# The Casida equation of time-dependent DFTB and its two-site solution

I derive the excitation energies of a closed-shell molecule in time-dependent density-functional tight binding (TD-DFTB) by linearising the equations of motion about the ground state. I then solve the resulting eigenvalue problem in closed form for a homonuclear bond and evaluate it for a model of Na₂. I set $\hbar=1$, so that frequencies and energies share one unit.

## Premises

**1. Basis.** The nuclei are fixed. The valence orbitals are expanded in a finite set of real, linearly independent atomic functions, each belonging to one atom. The overlap matrix $\mathbf S$ is therefore real, symmetric and positive definite. An orbital of spin $\sigma$ is a column $c^\sigma_i$ of coefficients, and the occupied orbitals obey $c_i^{\sigma\dagger}\mathbf S\,c_j^\sigma=\delta_{ij}$.

**2. Populations.** I assign electrons to atoms by Mulliken's rule. Let $\boldsymbol\Pi_A$ be the diagonal matrix with 1 for the functions on atom $A$ and 0 for the others. Then

$$
\mathbf Q_A=\tfrac12\left(\boldsymbol\Pi_A\mathbf S+\mathbf S\boldsymbol\Pi_A\right),\qquad n_A^\sigma=\sum_{i\ \mathrm{occ}}c_i^{\sigma\dagger}\mathbf Q_A\,c_i^\sigma . \tag{1}
$$

Each $\mathbf Q_A$ is real and symmetric, and $\sum_A\mathbf Q_A=\mathbf S$. The excess population is $\Delta n_A=n_A^\uparrow+n_A^\downarrow-n_A^0$, where $n_A^0$ is the valence population of the neutral atom. The spin population is $m_A=n_A^\uparrow-n_A^\downarrow$.

**3. Energy.** The model is defined by

$$
E=\sum_{\sigma}\sum_{i\ \mathrm{occ}}c_i^{\sigma\dagger}\mathbf H^0c_i^\sigma+\frac12\sum_{AB}\gamma_{AB}\,\Delta n_A\Delta n_B+\frac12\sum_AW_A\,m_A^2+E_{\rm rep}. \tag{2}
$$

Here $\mathbf H^0$ is a fixed real symmetric matrix, $\gamma_{AB}=\gamma_{BA}$ is the interaction of excess populations, and $\gamma_{AA}=U_A$ is the Hubbard parameter. With this sign convention a negative spin constant $W_A$ favours spin polarisation. The repulsive energy $E_{\rm rep}$ is a function of the nuclear positions and hence a constant here.

**4. Dynamics.** The orbitals obey $i\,\mathbf S\,\dot c_i^\sigma=\mathbf H^\sigma c_i^\sigma$, where $\mathbf H^\sigma$ is defined by $\partial E/\partial c_i^{\sigma*}=\mathbf H^\sigma c_i^\sigma$ and is evaluated with the instantaneous populations. This is the adiabatic premise.

**5. Reference state.** I start from a self-consistent closed shell with real orbitals, in which every empty level lies above every occupied one. I define the excitation energies as the frequencies of small free oscillations about this state that conserve the spin projection.

## The Hamiltonian and the transition charges

From (1), $\partial n_A^\sigma/\partial c_i^{\sigma*}=\mathbf Q_Ac_i^\sigma$. With $\eta_\uparrow=+1$ and $\eta_\downarrow=-1$, the chain rule applied to (2) gives

$$
\mathbf H^\sigma=\mathbf H^0+\sum_AV_A^\sigma\,\mathbf Q_A,\qquad V_A^\sigma=\sum_B\gamma_{AB}\,\Delta n_B+\eta_\sigma W_Am_A . \tag{3}
$$

In the reference state $m_A=0$, so both spins have the same Hamiltonian $\mathbf H$. Its orbitals satisfy $\mathbf Hc_p=\varepsilon_p\mathbf Sc_p$ and $c_p^{\mathsf T}\mathbf Sc_r=\delta_{pr}$, and they span the basis. I use $i,j$ for occupied orbitals, $a,b$ for empty ones and $p,r$ for either kind. I define the orbital gaps and the transition charges by

$$
w_{ia}=\varepsilon_a-\varepsilon_i>0,\qquad q_A^{pr}=c_p^{\mathsf T}\mathbf Q_A\,c_r=q_A^{rp}. \tag{4}
$$

Summing over atoms gives $\sum_Aq_A^{pr}=\delta_{pr}$. The transition charges of a pair $ia$ thus add up to zero.

## Linearising the motion

I write each occupied orbital as

$$
c_i^\sigma(t)=e^{-i\varepsilon_it}\Big[c_i+\sum_pz_{ip}^\sigma(t)\,c_p\Big]
$$

and keep terms of first order in the complex amplitudes $z$. Inserting this in (1) gives

$$
\delta n_A^\sigma=2\sum_{i}\sum_pq_A^{ip}\,\mathrm{Re}\,z_{ip}^\sigma .
$$

Since $\mathbf H^\sigma$ is Hermitian, the motion preserves orthonormality, which to first order means $z_{ij}^\sigma+z_{ji}^{\sigma*}=0$. So $\mathrm{Re}\,z_{ij}^\sigma$ is antisymmetric in $i,j$, whereas $q_A^{ij}$ is symmetric, and the sum over pairs of occupied orbitals vanishes. Writing $z_{ia}^\sigma=x_{ia}^\sigma+iy_{ia}^\sigma$ with real $x$ and $y$, I am left with

$$
\delta n_A^\sigma=2\sum_{ia}q_A^{ia}\,x_{ia}^\sigma . \tag{5}
$$

By (3) the Hamiltonian changes by $\sum_A\delta V_A^\sigma\mathbf Q_A$, where

$$
\delta V_A^\sigma=\sum_B\gamma_{AB}\left(\delta n_B^\uparrow+\delta n_B^\downarrow\right)+\eta_\sigma W_A\left(\delta n_A^\uparrow-\delta n_A^\downarrow\right). \tag{6}
$$

Next I insert the orbital into the equation of motion, cancel the phase factor and multiply from the left by $c_a^{\mathsf T}$. The left side becomes $\varepsilon_iz_{ia}^\sigma+i\dot z_{ia}^\sigma$. On the right, $\mathbf H$ contributes $\varepsilon_az_{ia}^\sigma$, and the change of the Hamiltonian, acting on the unperturbed $c_i$, contributes $\sum_Aq_A^{ia}\delta V_A^\sigma$. Hence

$$
i\dot z_{ia}^\sigma=w_{ia}z_{ia}^\sigma+\sum_Aq_A^{ia}\,\delta V_A^\sigma .
$$

The potentials are real, so the imaginary and real parts read

$$
\dot x_{ia}^\sigma=w_{ia}\,y_{ia}^\sigma,\qquad \dot y_{ia}^\sigma=-w_{ia}\,x_{ia}^\sigma-\sum_Aq_A^{ia}\,\delta V_A^\sigma .
$$

Differentiating the first equation and substituting the second eliminates $y$:

$$
\ddot x_{ia}^\sigma=-w_{ia}^2\,x_{ia}^\sigma-w_{ia}\sum_Aq_A^{ia}\,\delta V_A^\sigma . \tag{7}
$$

Equations (5) to (7) describe one harmonic oscillator for each pair $ia$ and each spin, coupled through the atomic populations.

## Singlets, triplets and the Casida equation

I separate the spins by introducing

$$
x^{\rm S}=\tfrac12\left(x^\uparrow+x^\downarrow\right),\qquad x^{\rm T}=\tfrac12\left(x^\uparrow-x^\downarrow\right).
$$

The labels follow from the first-order change of the Slater determinant. With creation and annihilation operators $\hat d^\dagger$ and $\hat d$, equal amplitudes for the two spins multiply $\hat d^\dagger_{a\uparrow}\hat d_{i\uparrow}+\hat d^\dagger_{a\downarrow}\hat d_{i\downarrow}$. This is a spin scalar and turns the closed shell into a singlet. Opposite amplitudes multiply the difference of the two terms, which is the zero component of a spin vector and produces a triplet.

By (5), the changes of the total and spin populations are

$$
\delta n_A^\uparrow+\delta n_A^\downarrow=4\sum_{jb}q_A^{jb}x_{jb}^{\rm S},\qquad \delta n_A^\uparrow-\delta n_A^\downarrow=4\sum_{jb}q_A^{jb}x_{jb}^{\rm T}.
$$

One factor 2 comes from $z+z^*$ and the other from the two spins. In half the sum of (7) over the spins, the $W$ term of (6) cancels. In half the difference, the $\gamma$ term cancels. I define the coupling matrices

$$
K^{\rm S}_{ia,jb}=\sum_{AB}q_A^{ia}\,\gamma_{AB}\,q_B^{jb},\qquad K^{\rm T}_{ia,jb}=\sum_Aq_A^{ia}\,W_A\,q_A^{jb}, \tag{8}
$$

and the diagonal matrix $\mathbf w$ of the gaps. The two channels then decouple, and each obeys

$$
\ddot x=-\left(\mathbf w^2+4\,\mathbf w\mathbf K\right)x
$$

with its own $\mathbf K$. Because all gaps are positive, $\mathbf w^{1/2}$ is real and invertible. I substitute $x=\mathbf w^{1/2}F\cos\Omega t$ and multiply from the left by $\mathbf w^{-1/2}$. The result is the **Casida equation of TD-DFTB**:

$$
\boxed{\ \sum_{jb}\Big[w_{ia}^2\,\delta_{ij}\delta_{ab}+4\sqrt{w_{ia}}\;K_{ia,jb}\,\sqrt{w_{jb}}\Big]F_{jb}=\Omega^2F_{ia}\ } \tag{9}
$$

It holds under premises 1 to 5, to first order in the amplitudes. I draw three consequences from it.

**Stability.** The matrix in (9) is real and symmetric, so every $\Omega^2$ is real. It equals $4\,\mathbf w^{1/2}(\mathbf K+\tfrac14\mathbf w)\mathbf w^{1/2}$, so by Sylvester's law of inertia it has as many negative eigenvalues as $\mathbf K+\tfrac14\mathbf w$. A negative $\Omega^2$ turns $\cos\Omega t$ into $\cosh|\Omega|t$, and the reference state is then unstable.

**Direction of the shifts.** If the matrix $\gamma_{AB}$ is positive semidefinite, so is $\mathbf w^{1/2}\mathbf K^{\rm S}\mathbf w^{1/2}$. By Weyl's monotonicity theorem the $k$-th smallest singlet $\Omega^2$ is then at least the $k$-th smallest $w_{ia}^2$. If all $W_A\le0$, the same argument gives the reverse inequality for triplets.

**Vanishing transition charges.** If $q_A^{ia}=0$ on every atom, row and column $ia$ of both matrices (8) vanish. The unit vector of that pair is then an eigenvector of (9), and

$$
\Omega_{\rm S}=\Omega_{\rm T}=w_{ia}. \tag{10}
$$

## The homonuclear two-site bond

I take two identical atoms $A$ and $B$, each with one $s$ function and one valence electron. The on-site element is $\varepsilon$, the hopping element $\beta$, and the overlap $S$ with $0\le S<1$:

$$
\mathbf H^0=\begin{pmatrix}\varepsilon&\beta\\ \beta&\varepsilon\end{pmatrix},\qquad \mathbf S=\begin{pmatrix}1&S\\ S&1\end{pmatrix},\qquad \mathbf Q_A=\begin{pmatrix}1&S/2\\ S/2&0\end{pmatrix}.
$$

I write $\gamma_{AA}=\gamma_{BB}=U$, $\gamma_{AB}=\gamma$ and $W_A=W_B=W$. The even and odd solutions of $\mathbf H^0c_p=\varepsilon_p\mathbf Sc_p$ are

$$
c_{g,u}=\frac{1}{\sqrt{2(1\pm S)}}\begin{pmatrix}1\\ \pm1\end{pmatrix},\qquad \varepsilon_{g,u}=\frac{\varepsilon\pm\beta}{1\pm S}, \tag{11}
$$

with the upper sign for $g$. Their gap is

$$
w=\varepsilon_u-\varepsilon_g=\frac{2h}{1-S^2},\qquad h\equiv\varepsilon S-\beta . \tag{12}
$$

I require $h>0$, so that $c_g$ is the doubly occupied orbital. Direct multiplication gives $q_A^{gg}=q_A^{uu}=\tfrac12$, and the same on $B$. Each atom therefore holds one electron, the potentials in (3) vanish, and the orbitals (11) are self-consistent.

For the single transition $g\to u$,

$$
q_A^{gu}=\frac{1-S/2+S/2}{\sqrt{2(1+S)}\,\sqrt{2(1-S)}}=\frac{1}{2\sqrt{1-S^2}}\equiv q,\qquad q_B^{gu}=-q, \tag{13}
$$

where the value on $B$ follows because the two charges add up to zero. The couplings (8) reduce to numbers:

$$
K^{\rm S}=q^2(2U-2\gamma)=\frac{U-\gamma}{2(1-S^2)},\qquad K^{\rm T}=2q^2W=\frac{W}{2(1-S^2)}.
$$

Equation (9) becomes $\Omega^2=w^2+4wK$, which is the **closed two-site solution**:

$$
\boxed{\ \Omega_{\rm S}^2=w\left(w+\frac{2(U-\gamma)}{1-S^2}\right),\qquad \Omega_{\rm T}^2=w\left(w+\frac{2W}{1-S^2}\right)\ } \tag{14}
$$

For $U>\gamma$ and $-h<W<0$ it gives $0<\Omega_{\rm T}<w<\Omega_{\rm S}$.

### A check from the energy

I can recover the brackets in (14) without the equation of motion. I rotate the occupied orbital of each spin to $c_g\cos\theta_\sigma+c_u\sin\theta_\sigma$. Its contribution to the first term of (2) rises by $w\sin^2\theta_\sigma$, and its populations become $\tfrac12\pm q\sin2\theta_\sigma$ on $A$ and $B$.

For $\theta_\uparrow=\theta_\downarrow=\theta$, the spin populations vanish and $\Delta n_A=-\Delta n_B=2q\sin2\theta$. For $\theta_\uparrow=-\theta_\downarrow=\theta$, the atoms stay neutral and $m_A=-m_B=2q\sin2\theta$. With $G=U-\gamma$ in the first case and $G=W$ in the second, (2) gives

$$
E(\theta)-E(0)=2w\sin^2\theta+\frac{G\sin^22\theta}{1-S^2}=2\left(w+\frac{2G}{1-S^2}\right)\theta^2+O(\theta^4). \tag{15}
$$

The coefficient of $\theta^2$ is $2\Omega^2/w$ in both channels, in agreement with (14).

By (12), $\Omega_{\rm T}^2=4(h+W)h/(1-S^2)^2$, which is negative for $W<-h$. In that range I minimise (15) as a quadratic function of $\cos2\theta$ and find $\cos2\theta=h/|W|$. The triplet instability thus leads downhill to a determinant with opposite spin populations on the two atoms.

### A transition that stays at its gap

I add to each atom one $p_x$ function, with the bond along $z$ and both functions oriented alike. Under the reflection $x\to-x$ the $s$ functions are even and the $p_x$ functions odd. I take $\mathbf H^0$ to share this symmetry of the molecule, so neither $\mathbf H^0$ nor $\mathbf S$ connects the two sets. Since $\boldsymbol\Pi_A$ is diagonal, $\mathbf Q_A$ does not connect them either.

The new orbitals $\pi_u$ and $\pi_g$ have the energies $(\varepsilon_\pi\pm\beta_\pi)/(1\pm S_\pi)$, as in (11), with the on-site element, hopping and overlap of the $p_x$ pair. I require both to lie above the occupied level. Their transition charges with that level vanish, so (10) applies to both transitions and (14) is unchanged.

## Numerical illustration: a model of Na₂

I represent Na₂ by this four-function model, with the $3s$ orbitals forming $\sigma_g$ and $\sigma_u$ and the $3p_x$ orbitals forming $\pi_u$ and $\pi_g$. All parameters in the table are assumed, and the results belong to the model.

| Assumed parameter | Value |
|---|---|
| Bond length $R$ | 3.0 Å |
| $3s$ on-site element $\varepsilon$ | −3.0 eV |
| $3s$ hopping $\beta$ | −2.1 eV |
| $3s$ overlap $S$ | 0.5 |
| $3p_x$ on-site element $\varepsilon_\pi$ | −1.0 eV |
| $3p_x$ hopping $\beta_\pi$ | −0.6 eV |
| $3p_x$ overlap $S_\pi$ | 0.3 |
| Hubbard parameter $U$ | 4.5 eV |
| Spin constant $W$ | −0.4 eV |

To fix $\gamma$, I assume that each excess population is a normalised spherical Gaussian with standard deviation $\ell$ along each axis. Its Fourier transform is $e^{-k^2\ell^2/2}$. With $\kappa=e^2/4\pi\epsilon_0$, the Coulomb energy of two such clouds, after the angular integration in Fourier space, is

$$
\gamma=\frac{2\kappa}{\pi}\int_0^\infty e^{-k^2\ell^2}\,\frac{\sin kR}{kR}\,dk=\frac{\kappa}{R}\,\mathrm{erf}\!\left(\frac{R}{2\ell}\right).
$$

I choose $\ell$ so that the limit $R\to0$, which is $\kappa/(\sqrt\pi\,\ell)$, equals $U$. Since $\sin kR<kR$ for $kR>0$, this ensures $\gamma<U$. The parameters give $\ell$ = 1.81 Å and $\gamma$ = 3.65 eV.

Equations (12) and (13) give $h$ = 0.600 eV, $w$ = 1.60 eV and $q$ = 0.577. The couplings are $K^{\rm S}$ = 0.568 eV and $K^{\rm T}$ = −0.267 eV. Because $|W|<h$, the closed shell is stable. From (14) and (10) I obtain:

| Transition | Gap (eV) | $\Omega_{\rm S}$ (eV) | $\Omega_{\rm T}$ (eV) |
|---|---|---|---|
| $\sigma_g\to\sigma_u$ | 1.60 | 2.49 | 0.92 |
| $\sigma_g\to\pi_u$ | 2.17 | 2.17 | 2.17 |
| $\sigma_g\to\pi_g$ | 2.83 | 2.83 | 2.83 |

The charge coupling raises the $\sigma_g\to\sigma_u$ singlet by 0.89 eV, and the spin coupling lowers the triplet by 0.68 eV. The two $\pi$ transitions stay at their gaps. Although $\sigma_g\to\sigma_u$ has the smallest orbital gap, its singlet is pushed above $\sigma_g\to\pi_u$. In this model of Na₂ the lowest singlet excitation is therefore $\sigma_g\to\pi_u$ at 2.17 eV, and the lowest triplet is $\sigma_g\to\sigma_u$ at 0.92 eV.

The $\sigma_g\to\sigma_u$ singlet stays above its gap $w$, and the triplet below it, when I plot (14) against the hopping $\beta$ with all other parameters held at their tabulated values. As the hopping weakens from the model's $\beta$ = −2.1 eV, this singlet drops below the $\sigma_g\to\pi_u$ transition, so the order of the two depends on $\beta$. The triplet reaches zero at $\beta=\varepsilon S+W$ = −1.9 eV, where $h=|W|$; for weaker hopping $\Omega_{\rm T}$ is imaginary, its plotted real part vanishes, and the closed shell is unstable.

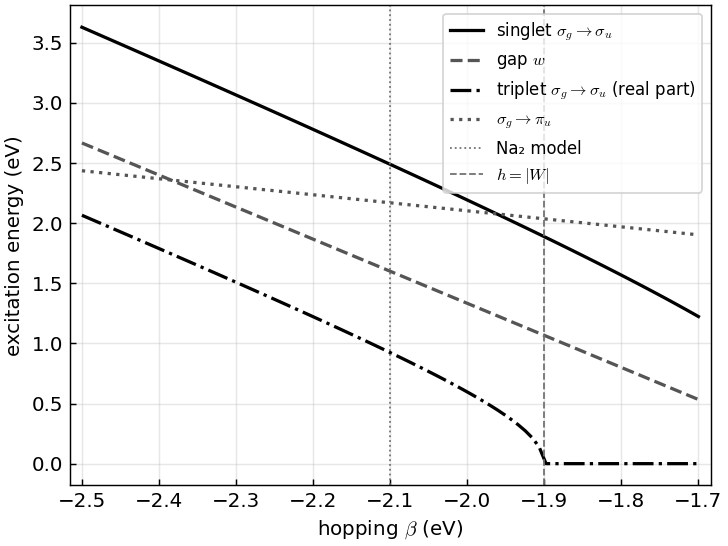

